# Choosing a beam to tell rotational states apart

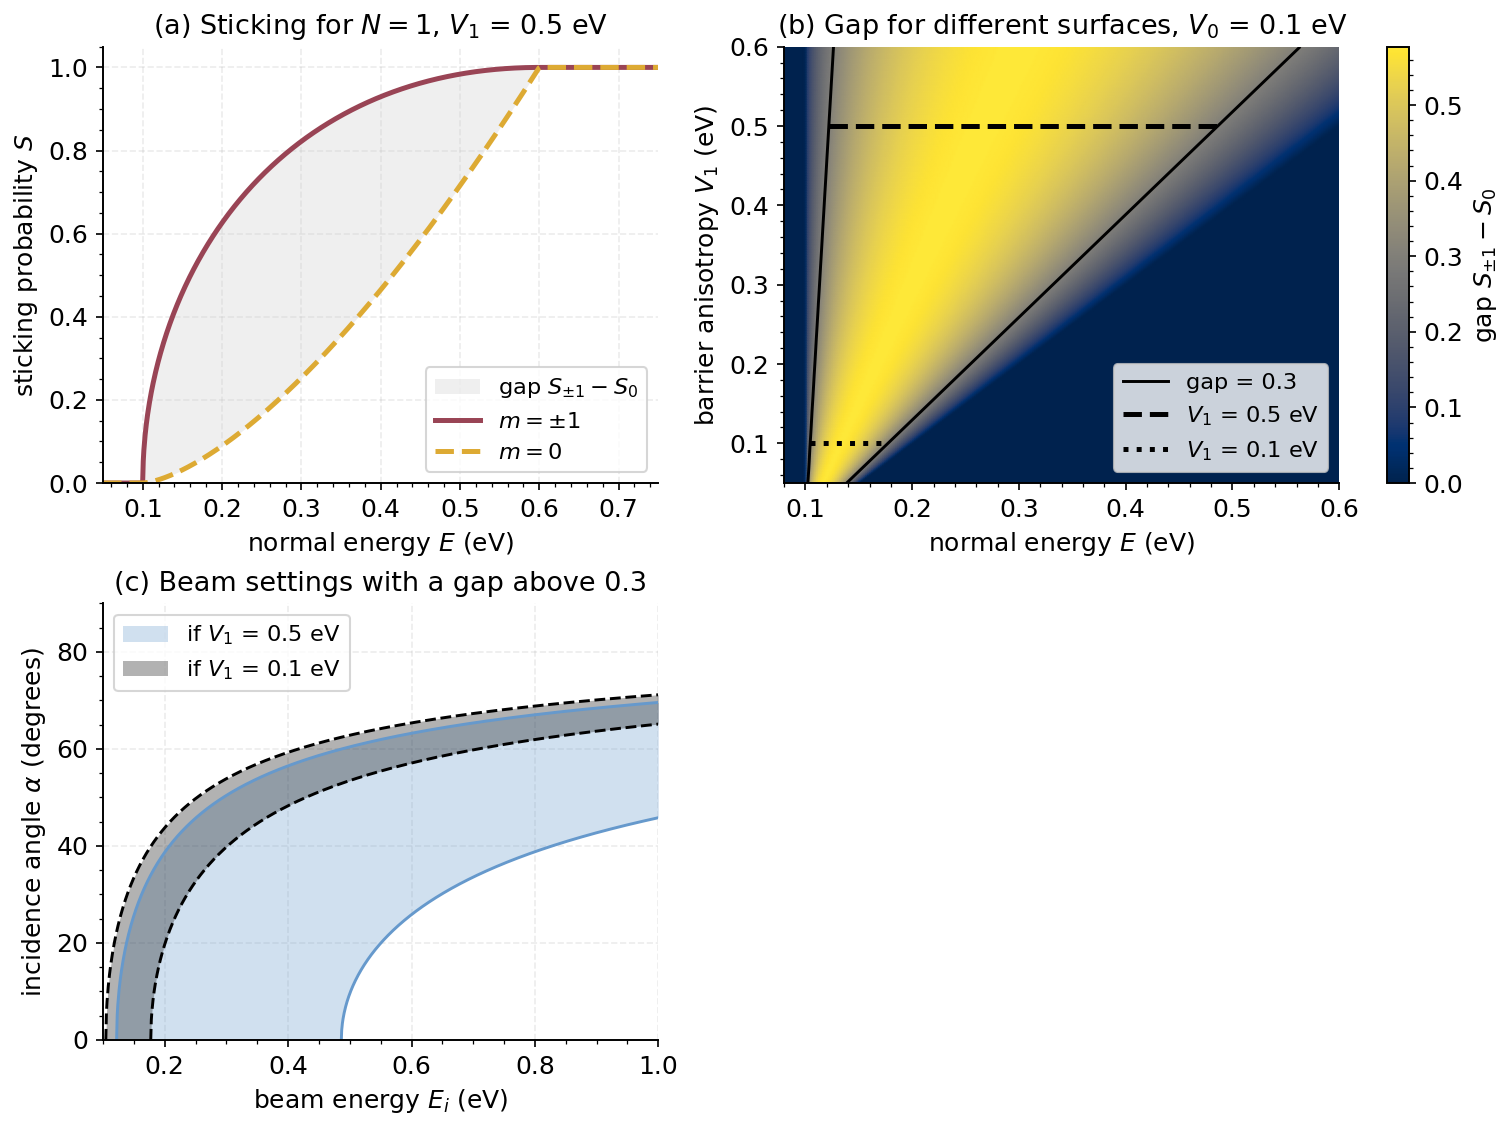

In this model, molecules with frozen axes meet a rigid surface. The barrier rises from $V_0$ (axis flat) to $V_0+V_1$ (axis upright). The label $m$ marks the rotational state relative to the surface normal.

**1. Which normal energy separates the states best in (a)?**

Choose the energy where the grey band is tallest, a little below 0.3 eV. Many $m=\pm1$ molecules, whose axes favour lying flat, then stick while most $m=0$ molecules bounce.

**2. Does that energy also suit a surface with $V_1=0.1$ eV?**

No. In (b) that point is dark. Its highest barrier is only $0.1+0.1=0.2$ eV, so both states always stick.

**3. Your beam has 0.6 eV and $V_1$ could be either value. Which angle do you set?**

In (c), go up from 0.6 eV to the strip where the bands overlap. Its middle is near 60°, giving a normal energy $E_i\cos^2\alpha=0.6\times0.25=0.15$ eV.

**4. Your angle may be wrong by 5°. Which beam energy is safer?**

Choose 0.15 eV at 0°. The normal energy is the same, but $\cos^2\alpha$ barely changes near 0°, and the overlap reaches beyond 20°. At 0.6 eV, a 5° error either way leaves the strip.